# HF supply beneath a solid gold disc on silicon

## Problem

A solid, circular Au pad of diameter 10 µm lies on Si in an etchant that contains HF. A liquid gap of uniform height $h$ separates the pad from the Si. HF enters the gap at the rim, diffuses inwards and is consumed at the Si surface. The data are:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Pad diameter | $2a$ | 10 µm | given |
| HF concentration at the rim | $c_0$ | 5000 mol/m³ | given |
| Si etch rate at the rim | $v_0$ | 8 nm/s | given |
| Gap height | $h$ | 5 nm | assumed |
| Diffusion coefficient of HF in the gap | $D$ | 10⁻⁹ m²/s | assumed |
| First-order surface rate constant | $k$ | 0.8 µm/s | assumed |

The constant $k$ is defined by the HF flux into the Si surface, $J=kc$, in moles per area and time, where $c$ is the concentration at that surface.

Find:

1. the effectiveness factor $\eta$, which is the etch rate averaged over the disc divided by the rate at the rim;
2. the mean etch rate and the etch rate at the centre;
3. the HF consumption of the whole pad;
4. a pad diameter that gives $\eta=$ 0.9 with the same $h$, $D$ and $k$.

**Premises.** The concentration is steady, and HF moves by diffusion alone. The gold neither transmits nor consumes HF. The concentration at the rim is $c_0$ over the whole gap height. Each removed Si atom takes a fixed number of HF molecules, so the local etch rate is proportional to $J$. The results describe an instant at which the gap has uniform height.

## Result

With the penetration length $\lambda$ and the ratio $\phi$,

$$
\lambda=\sqrt{\frac{Dh}{k}},\qquad \phi=\frac{a}{\lambda},\qquad
\eta=\frac{2\lambda}{a}\,\frac{I_1(a/\lambda)}{I_0(a/\lambda)}=\frac{2I_1(\phi)}{\phi I_0(\phi)},
$$

where $I_0$ and $I_1$ are modified Bessel functions of the first kind. This form takes the concentration as uniform across the gap height; the last section bounds the resulting error.

| Answer | Value |
|---|---|
| Effectiveness factor | 0.698 |
| Mean etch rate | 5.58 nm/s |
| Etch rate at the centre | 3.51 nm/s |
| HF consumption of the pad | 2.19 × 10⁻¹³ mol/s |
| Diameter for $\eta=$ 0.9 | 4.80 µm |

These values belong to the model with the assumed $h$, $D$ and $k$.

## Solution

### Concentration under the pad

Let $r$ be the distance from the disc axis. Consider the ring of liquid between $r$ and $r+dr$. The inward molar flow through a cylinder of radius $r$ and height $h$ is $2\pi r h D\,dc/dr$. The flow that enters at $r+dr$ exceeds the flow that leaves at $r$ by the consumption on the ring's Si surface, $2\pi r\,dr\,kc$. Hence

$$
\frac{Dh}{r}\frac{d}{dr}\!\left(r\frac{dc}{dr}\right)=kc,
\qquad\text{or}\qquad
\frac{1}{r}\frac{d}{dr}\!\left(r\frac{dc}{dr}\right)=\frac{c}{\lambda^2}.
$$

This is the modified Bessel equation of order zero, with solutions $I_0(r/\lambda)$ and $K_0(r/\lambda)$. The second would require a source or sink of finite strength on the axis, where there is none, so its coefficient is zero. The rim condition $c(a)=c_0$ then gives

$$
c(r)=c_0\,\frac{I_0(r/\lambda)}{I_0(a/\lambda)}.
$$

### Mean rate

The etch rate is proportional to $c$, so $\eta$ is the area average of $c/c_0$. With $\int_0^{\phi} x I_0(x)\,dx=\phi I_1(\phi)$,

$$
\eta=\frac{2}{a^2}\int_0^a \frac{I_0(r/\lambda)}{I_0(a/\lambda)}\,r\,dr
=\frac{2}{\phi^2}\,\frac{\phi I_1(\phi)}{I_0(\phi)}
=\frac{2I_1(\phi)}{\phi I_0(\phi)}.
$$

### Numbers for the pad

**Part 1.** The product $Dh$ is 5.00 × 10⁻¹⁸ m³/s. Division by $k=$ 8.00 × 10⁻⁷ m/s gives $\lambda^2=$ 6.25 × 10⁻¹² m², so $\lambda=$ 2.50 µm. The radius is $a=$ 5 µm, hence $\phi=$ 2. The Bessel functions at this argument are $I_0=$ 2.280 and $I_1=$ 1.591. The formula gives $\eta=$ 0.698.

**Part 2.** The mean etch rate is $\eta v_0=$ 5.58 nm/s. At the centre $I_0(0)=1$, so the local rate is $v_0/I_0(\phi)=$ 3.51 nm/s.

**Part 3.** The HF flux into the Si at the rim is $kc_0=$ 0.00400 mol/(m² s). The pad area is $\pi a^2=$ 7.85 × 10⁻¹¹ m². The consumption is

$$
Q=\eta\,kc_0\,\pi a^2 ,
$$

which equals 2.19 × 10⁻¹³ mol/s. The inflow through the rim must supply the same amount:

$$
2\pi a h D\left.\frac{dc}{dr}\right|_{a}
=\frac{2\pi a h D c_0}{\lambda}\,\frac{I_1(\phi)}{I_0(\phi)}.
$$

Its value is 2.19 × 10⁻¹³ mol/s, in agreement with the surface consumption.

**Part 4.** The equation $2I_1(\phi)/[\phi I_0(\phi)]=$ 0.9 has the root $\phi=$ 0.960. The diameter is $2\phi\lambda=$ 4.80 µm.

### Small and large pads

The series $I_0(\phi)=1+\phi^2/4+\dots$ and $2I_1(\phi)/\phi=1+\phi^2/8+\dots$ give, for $\phi\to0$,

$$
\eta=1-\frac{\phi^2}{8}+O(\phi^4).
$$

For $\phi\to\infty$, $I_1/I_0\to1$ and $\eta\to2\lambda/a$. The consumption then approaches $2\pi a c_0\sqrt{Dhk}$, which grows with the perimeter of the pad instead of its area.

The effectiveness factor falls away from the small-pad limit of 1 as the diameter grows and approaches $2\lambda/a$ from below. The two limits cross at $a=2\lambda$, which is the given pad of diameter 10 µm, and there the full result is only 0.698. The plot shows $\eta$ against the pad diameter $2a$ on logarithmic axes, with $h=$ 5 nm, $D=$ 10⁻⁹ m²/s and $k=$ 0.8 µm/s held fixed.

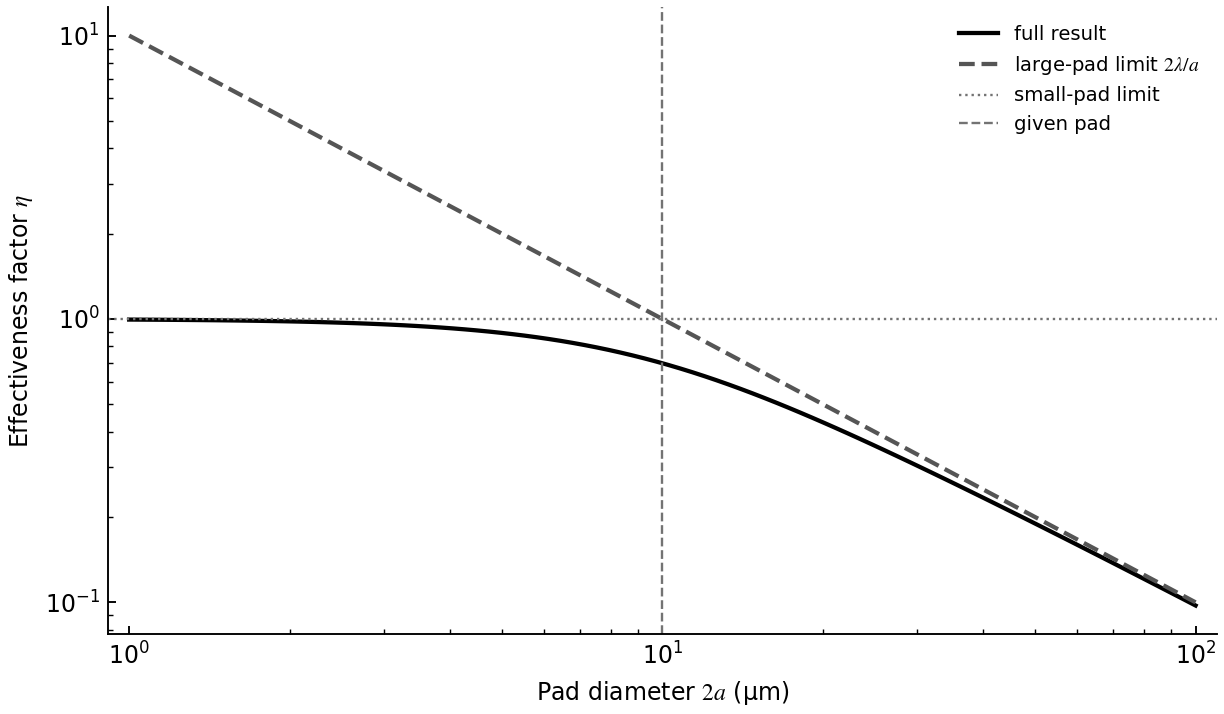

### Error from the uniform profile across the gap

Let $z$ run from the gold at $z=0$ to the Si at $z=h$. The function

$$
u(r,z)=c_0\cos(\mu z)\frac{I_0(\mu r)}{I_0(\mu a)},\qquad D\mu\tan(\mu h)=k,\qquad 0<\mu h<\frac{\pi}{2},
$$

satisfies the full diffusion equation $\nabla^2u=0$. It has no flux into the gold, and at the Si it satisfies $-D\,\partial u/\partial z=ku$. At the rim it lies between $c_0\cos(\mu h)$ and $c_0$. By the maximum principle for this boundary problem, the full solution $c(r,z)$ with rim value $c_0$ obeys

$$
u\le c\le \frac{u}{\cos(\mu h)} .
$$

Averaging over the Si surface bounds the effectiveness factor $\eta_{\text{full}}$ of the full problem:

$$
\eta_\mu\cos(\mu h)\le\eta_{\text{full}}\le\eta_\mu,\qquad
\eta_\mu=\frac{2I_1(\mu a)}{\mu a\,I_0(\mu a)}.
$$

For the present data $\mu\lambda$ differs from 1 by 6.7 × 10⁻⁷, and the $\eta$ of Part 1 lies between the same two bounds. The width of this interval, relative to its upper end, is $1-\cos(\mu h)=$ 2.0 × 10⁻⁶. The uniform profile therefore changes the effectiveness factor by at most this fraction of $\eta_\mu$.